\section*{Transimpedance limit of a shunt-feedback receiver}

\subsection*{1. Circuit and conventions}

A photodiode drives the input node of an inverting voltage amplifier. A resistor $R_F$ connects the amplifier output back to that node. Premises:

\begin{itemize}
\item All signals are small deviations from the bias point, so the circuit is linear. They vary as $e^{st}$, with $s=i\omega$ for a steady sinusoid and $\omega$ in rad/s.
\item The diode is a current source $I$ in parallel with its capacitance. $I$ counts as positive when it flows into the input node.
\item $C$ is the total capacitance from the input node to signal ground: diode, wiring and amplifier input together.
\item The amplifier takes no input current beyond that of its share of $C$, and its output impedance is zero.
\item $R_F$ has no parallel capacitance.
\item The amplifier has one pole:
\end{itemize}
\begin{equation}
V_o=-A(s)\,V_i,\qquad A(s)=\frac{A_0}{1+s/\omega_A},\qquad A_0>0,\ \omega_A>0 .
\label{eq:amp}
\end{equation}

Sought: the largest low-frequency transimpedance $R_T$ for a required bandwidth, without a peak in the frequency response.

\subsection*{2. Transimpedance}

Current balance at the input node:
\begin{equation}
I=sC\,V_i+\frac{V_i-V_o}{R_F}.
\label{eq:kcl}
\end{equation}
Insert $V_i=-V_o/A$ from \eqref{eq:amp} and collect $V_o$:
\begin{equation}
I=-\frac{V_o}{R_F}\left[1+\frac{1+sR_FC}{A(s)}\right].
\end{equation}
Insert $1/A=(1+s/\omega_A)/A_0$ and solve for $Z=V_o/I$:
\begin{equation}
Z(s)=-\frac{A_0R_F}{A_0+(1+sR_FC)(1+s/\omega_A)} .
\label{eq:Z}
\end{equation}
At $s=0$ the magnitude is
\begin{equation}
R_T=|Z(0)|=\frac{A_0}{A_0+1}\,R_F .
\label{eq:RT}
\end{equation}
The minus sign in $Z$ states that the output falls when photocurrent enters the node.

\subsection*{3. Standard second-order form}

Expand the denominator of \eqref{eq:Z}:
\begin{equation}
(A_0+1)+s\left(R_FC+\frac1{\omega_A}\right)+s^2\,\frac{R_FC}{\omega_A}.
\end{equation}
Divide numerator and denominator by $A_0+1$:
\begin{equation}
Z(s)=-\frac{R_T}{1+\dfrac{s}{Q\omega_0}+\dfrac{s^2}{\omega_0^2}} .
\label{eq:std}
\end{equation}
The coefficient of $s^2$ gives
\begin{equation}
\omega_0^2=\frac{(A_0+1)\,\omega_A}{R_FC}.
\label{eq:w0}
\end{equation}
The coefficient of $s$, multiplied by $\omega_0^2$, gives
\begin{equation}
\frac{\omega_0}{Q}=\omega_A+\frac1{R_FC}.
\label{eq:sum}
\end{equation}
Define the ratio of the two open-loop pole frequencies,
\begin{equation}
x=\omega_AR_FC .
\end{equation}
Dividing the root of \eqref{eq:w0} by \eqref{eq:sum} leaves
\begin{equation}
Q=\frac{\sqrt{(A_0+1)\,x}}{1+x}.
\label{eq:Q}
\end{equation}
All coefficients of the quadratic in \eqref{eq:std} are positive, so both poles have negative real parts and the circuit is stable.

\subsection*{4. Flat response and bandwidth}

Set $s=i\omega$ and $u=(\omega/\omega_0)^2$. Then
\begin{equation}
\frac{R_T^2}{|Z|^2}=(1-u)^2+\frac{u}{Q^2}=1+bu+u^2,\qquad b=\frac1{Q^2}-2 .
\label{eq:mag}
\end{equation}

\textbf{Peaking.} The slope of the right-hand side is $b+2u$.
\begin{itemize}
\item $b\ge0$: the slope is positive for every $u>0$, so $|Z|$ falls monotonically.
\item $b<0$: the right-hand side has a minimum at $u=-b/2>0$, so $|Z|$ has a peak there.
\end{itemize}
Absence of a peak is therefore equivalent to $Q\le1/\sqrt2$.

\textbf{Butterworth response.} The term linear in $u$ vanishes:
\begin{equation}
b=0,\qquad Q=\frac1{\sqrt2},\qquad |Z|^2=\frac{R_T^2}{1+(\omega/\omega_0)^4}.
\label{eq:bw}
\end{equation}

\textbf{Bandwidth.} Let $\omega_{3\mathrm{dB}}$ be the frequency at which $|Z|^2$ equals half its value at $\omega=0$. By \eqref{eq:mag} this requires $u^2+bu-1=0$. The product of the roots is $-1$, so one root is positive:
\begin{equation}
\frac{\omega_{3\mathrm{dB}}^2}{\omega_0^2}=-\frac b2+\sqrt{1+\frac{b^2}{4}}=\frac{1}{\dfrac b2+\sqrt{1+\dfrac{b^2}{4}}} .
\label{eq:u3}
\end{equation}
For $b=0$ this ratio is 1. For $b>0$ the last denominator exceeds 1. Hence
\begin{equation}
\omega_{3\mathrm{dB}}\le\omega_0\quad\text{for } Q\le\frac1{\sqrt2},
\label{eq:ineq}
\end{equation}
with equality for the Butterworth response.

\subsection*{5. The limit}

Multiply \eqref{eq:RT} by \eqref{eq:w0}. Both $R_F$ and the factor $A_0+1$ cancel:
\begin{equation}
R_T\,\omega_0^2=\frac{A_0\omega_A}{C}.
\label{eq:inv}
\end{equation}
The feedback resistor thus trades $R_T$ against $\omega_0^2$ at a fixed product. Combine with \eqref{eq:ineq}:
\begin{equation}
\boxed{\,R_T\le\frac{A_0\,\omega_A}{C\,\omega_{3\mathrm{dB}}^2}\,}
\label{eq:limit}
\end{equation}
This holds for every response without a peak, and the Butterworth response attains the bound. No large-gain approximation has entered.

For the feedback resistor itself, \eqref{eq:w0} with $\omega_0=\omega_{3\mathrm{dB}}$ gives
\begin{equation}
R_F=\frac{(A_0+1)\,\omega_A}{C\,\omega_{3\mathrm{dB}}^2}\;\simeq\;\frac{A_0\,\omega_A}{C\,\omega_{3\mathrm{dB}}^2}\qquad(A_0\gg1).
\label{eq:RF}
\end{equation}
The exact value is larger than the approximate one by the factor $1+1/A_0$.

\subsection*{6. Amplifier pole for the Butterworth response}

Put $Q^2=1/2$ into \eqref{eq:Q}:
\begin{equation}
2(A_0+1)\,x=(1+x)^2\quad\Longrightarrow\quad x^2-2A_0x+1=0 .
\label{eq:quad}
\end{equation}
The solutions are
\begin{equation}
x_\pm=A_0\pm\sqrt{A_0^2-1},
\end{equation}
real for $A_0\ge1$. Their sum is $2A_0$ and their product is 1, so $x_+\ge1\ge x_-$.

\textbf{Fast amplifier, $x=x_+$.} From the sum and product,
\begin{equation}
\frac{2A_0}{x_+}=1+\frac{x_-}{x_+}=1+\frac1{x_+^2}.
\label{eq:err}
\end{equation}
The correction vanishes as $A_0$ grows, which leaves
\begin{equation}
\omega_A\simeq\frac{2A_0}{R_FC}\qquad(A_0\gg1).
\label{eq:pole}
\end{equation}
Inserting \eqref{eq:pole} into \eqref{eq:RF} yields $\omega_{3\mathrm{dB}}\simeq\sqrt2\,A_0/(R_FC)$.

\textbf{Slow amplifier, $x=x_-$.} Equation \eqref{eq:quad} gives $A_0=(x^2+1)/(2x)$. Equation \eqref{eq:sum} with $\omega_0=\omega_{3\mathrm{dB}}$ and $Q=1/\sqrt2$ gives
\begin{equation}
\omega_A=\sqrt2\,\omega_{3\mathrm{dB}}\,\frac{x}{1+x}.
\label{eq:wA}
\end{equation}
The product of the two is
\begin{equation}
g\equiv\frac{A_0\omega_A}{\omega_{3\mathrm{dB}}}=\frac{1+x^2}{\sqrt2\,(1+x)} .
\label{eq:g}
\end{equation}
For $x\le1$ one has $x^2\le x$, hence $g\le1/\sqrt2$.

\textbf{Comparison with a bare resistor.} Let a resistor $R_1$ to signal ground replace amplifier and feedback, with the same $C$. Its impedance $R_1/(1+sR_1C)$ reaches half power at $\omega=1/(R_1C)$. For equal bandwidth,
\begin{equation}
R_1=\frac1{C\,\omega_{3\mathrm{dB}}},\qquad \frac{R_T}{R_1}=\frac{A_0\omega_A}{\omega_{3\mathrm{dB}}}=g .
\label{eq:R1}
\end{equation}
The slow branch has $g<1$ and yields less transimpedance than the bare resistor. The design therefore takes the fast branch.

\subsection*{7. Design from a given gain--bandwidth product}

Let the product $\omega_G=A_0\omega_A$ be fixed, while $A_0$ and $\omega_A$ may be traded against each other. Given are $\omega_G$, $C$ and $\omega_{3\mathrm{dB}}$, hence also $g$. Rearrange \eqref{eq:g}:
\begin{equation}
x^2-\sqrt2\,g\,x+1-\sqrt2\,g=0 .
\end{equation}
For $g>1/\sqrt2$ the product of the roots is negative, so one root is positive:
\begin{equation}
x=\frac{g}{\sqrt2}+\sqrt{\frac{g^2}{2}+\sqrt2\,g-1}.
\label{eq:x}
\end{equation}
This expression increases with $g$ and equals 1 at $g=1/\sqrt2$, so it lies on the fast branch. The design sequence is:
\begin{enumerate}
\item $g=\omega_G/\omega_{3\mathrm{dB}}$, then $x$ from \eqref{eq:x};
\item $\omega_A$ from \eqref{eq:wA}, then $A_0=\omega_G/\omega_A$;
\item $R_T=\omega_G/(C\omega_{3\mathrm{dB}}^2)$, then $R_F=(1+1/A_0)R_T$.
\end{enumerate}
At fixed $\omega_G$ and $C$, doubling the bandwidth divides $R_T$ by 4. At fixed $\omega_G$ and bandwidth, halving $C$ doubles $R_T$.

\subsection*{8. Response to a current step}

Let the photocurrent step from 0 to $I_0$ at $t=0$, with the circuit at rest before. Define $r(t)=-V_o(t)/(R_TI_0)$. For the Butterworth case, \eqref{eq:std} is equivalent to
\begin{equation}
\frac{1}{\omega_{3\mathrm{dB}}^2}\frac{d^2r}{dt^2}+\frac{\sqrt2}{\omega_{3\mathrm{dB}}}\frac{dr}{dt}+r=1,\qquad r(0)=\frac{dr}{dt}(0)=0 .
\end{equation}
With $\theta=\omega_{3\mathrm{dB}}t/\sqrt2$ this becomes $\tfrac12r''+r'+r=1$, where primes denote $d/d\theta$. The homogeneous solutions are $e^{-\theta}\cos\theta$ and $e^{-\theta}\sin\theta$. The initial conditions fix
\begin{equation}
r=1-e^{-\theta}(\cos\theta+\sin\theta),\qquad r'=2e^{-\theta}\sin\theta .
\label{eq:step}
\end{equation}
The first maximum is at $\theta=\pi$, where $r=1+e^{-\pi}$. The overshoot is 4.32 \%. Later extrema at $\theta=n\pi$ deviate from 1 by $e^{-n\pi}$, which is smaller.

\subsection*{9. Illustration: monolithic Ge diode and CMOS amplifier}

Given: total input capacitance $C=$ 15 fF and bit rate $B=$ 20 Gb/s. The model assumes a bandwidth of 0.7 times the bit rate and a gain--bandwidth product $\omega_G/2\pi=$ 100 GHz. The results below are those of this model receiver.

The required bandwidth is $\omega_{3\mathrm{dB}}/2\pi=$ 14 GHz, so $g=$ 7.14. Equation \eqref{eq:x} gives $x=$ 10.9. The remaining steps give:

\begin{center}
\begin{tabular}{ll}
amplifier pole $\omega_A/2\pi$ & 18.1 GHz\\
amplifier gain $A_0$ & 5.51\\
transimpedance $R_T$ & 5.41 k$\Omega$\\
feedback resistor $R_F$ & 6.40 k$\Omega$\\
bare resistor $R_1$ of equal bandwidth & 0.758 k$\Omega$
\end{tabular}
\end{center}

The feedback receiver provides 7.14 times the transimpedance of the bare resistor, in agreement with \eqref{eq:R1}.

The plot below shows $R_T$ of the Butterworth design and $R_1$ against the required bandwidth, with $C=$ 15 fF and $\omega_G/2\pi=$ 100 GHz held fixed. Because $R_T$ falls as $1/\omega_{3\mathrm{dB}}^2$ but $R_1$ only as $1/\omega_{3\mathrm{dB}}$, the advantage of feedback shrinks with increasing bandwidth. The curves cross at $\omega_{3\mathrm{dB}}=\omega_G$, where $g=1$; beyond this point the bare resistor gives more transimpedance.

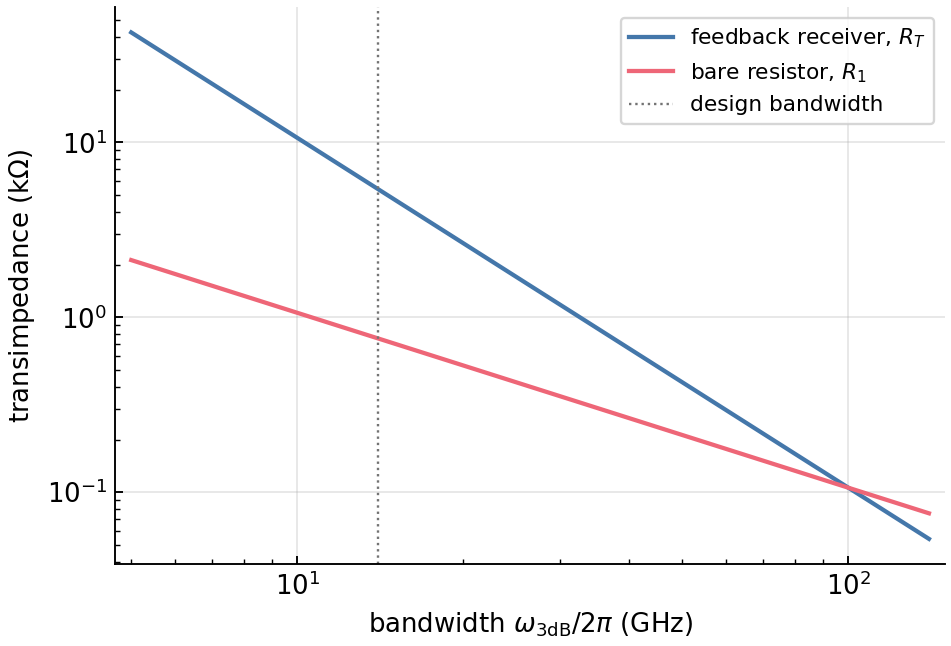

The large-gain forms can be judged at this $A_0$. By \eqref{eq:err}, the pole estimate $2A_0/(R_FC)$ exceeds $\omega_A$ by 0.84 \%. By \eqref{eq:RF}, the exact $R_F$ exceeds its large-gain form by 18 \%. The expression $A_0\omega_A/(C\omega_{3\mathrm{dB}}^2)$ itself is exactly $R_T$.

One bit period after a current step, $\theta=\omega_{3\mathrm{dB}}/(\sqrt2B)=$ 3.11, and \eqref{eq:step} gives an output of 1.043 times its final value.